# Choosing a site distance where RPA can be trusted

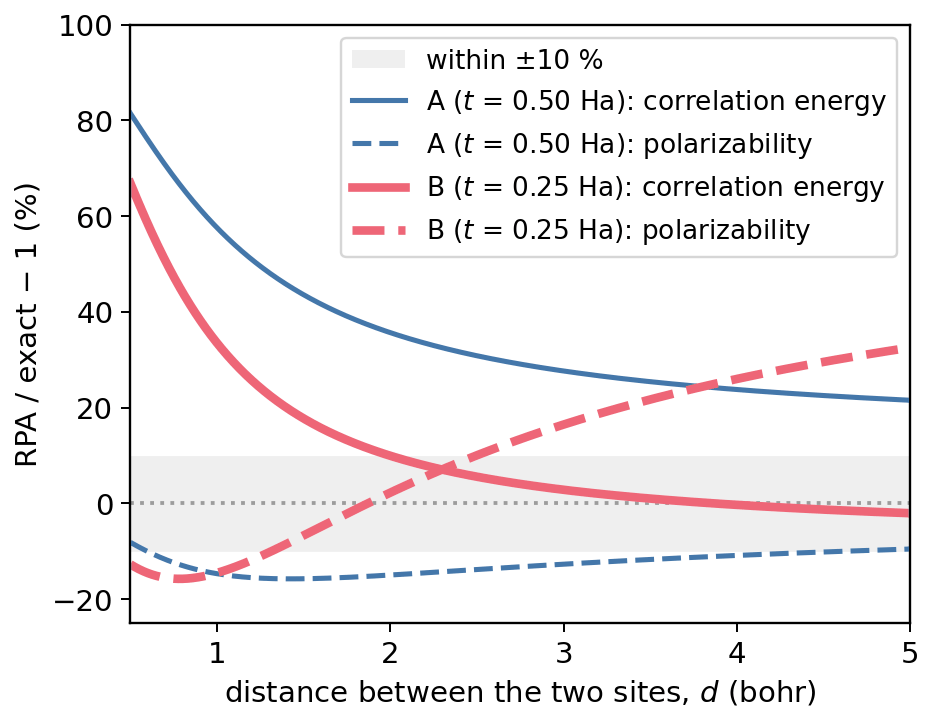

Put two electrons of opposite spin on two sites. In this model, sharing a site costs 1 Ha of repulsion; sitting apart costs $1/\sqrt{d^2+1}$ Ha. Half the difference,

$$K=\tfrac12\left(1-\frac{1}{\sqrt{d^2+1}}\right),$$

is the drive to avoid each other. It grows with $d$ but never reaches 0.5 Ha. Hopping, of strength $t$, opposes it by spreading the electrons over both sites, with an energy gap $\Delta=2t$. The percentage errors depend only on $K/\Delta$.

The random-phase approximation (RPA) lets each electron respond to the average charge, its own included.

**Small $K/\Delta$ (left).** Half of the shifted charge an electron feels is its own. This false self-repulsion makes the pair too stiff, so the dashed curves dip below zero. It also doubles the correlation energy, the energy gained by avoidance: the solid curves climb towards +100 % as $d\to0$.

**Larger $K/\Delta$ (right).** The real electrons share a site less often. Only by sharing can they shift charge to one side, so their avoidance resists a field. An average charge can't show this, so RPA leaves B's pair too easy to polarize, and the thick dashed curve rises past zero.

The exact and RPA correlation energies agree when $K=\tfrac34\Delta$. For B, $\Delta=0.5$ Ha, so $K=0.375$ Ha. Then $\sqrt{d^2+1}=4$ and $d=\sqrt{15}\approx3.9$ bohr, where the thick solid curve meets the dotted line. For A, $\Delta=1$ Ha would require $K=0.75$ Ha, which no distance can supply. Even at infinite distance, A's energy error stays near +13.5 %.

**Making the choice.** Suppose you need both quantities within 10 %. That rules out A. For B, the shortest usable distance is where the solid curve enters the grey band; the longest is where the dashed curve leaves it through the top. To keep the larger of the two errors as small as possible, set $d$ where B's curves cross: moving either way makes one of them worse.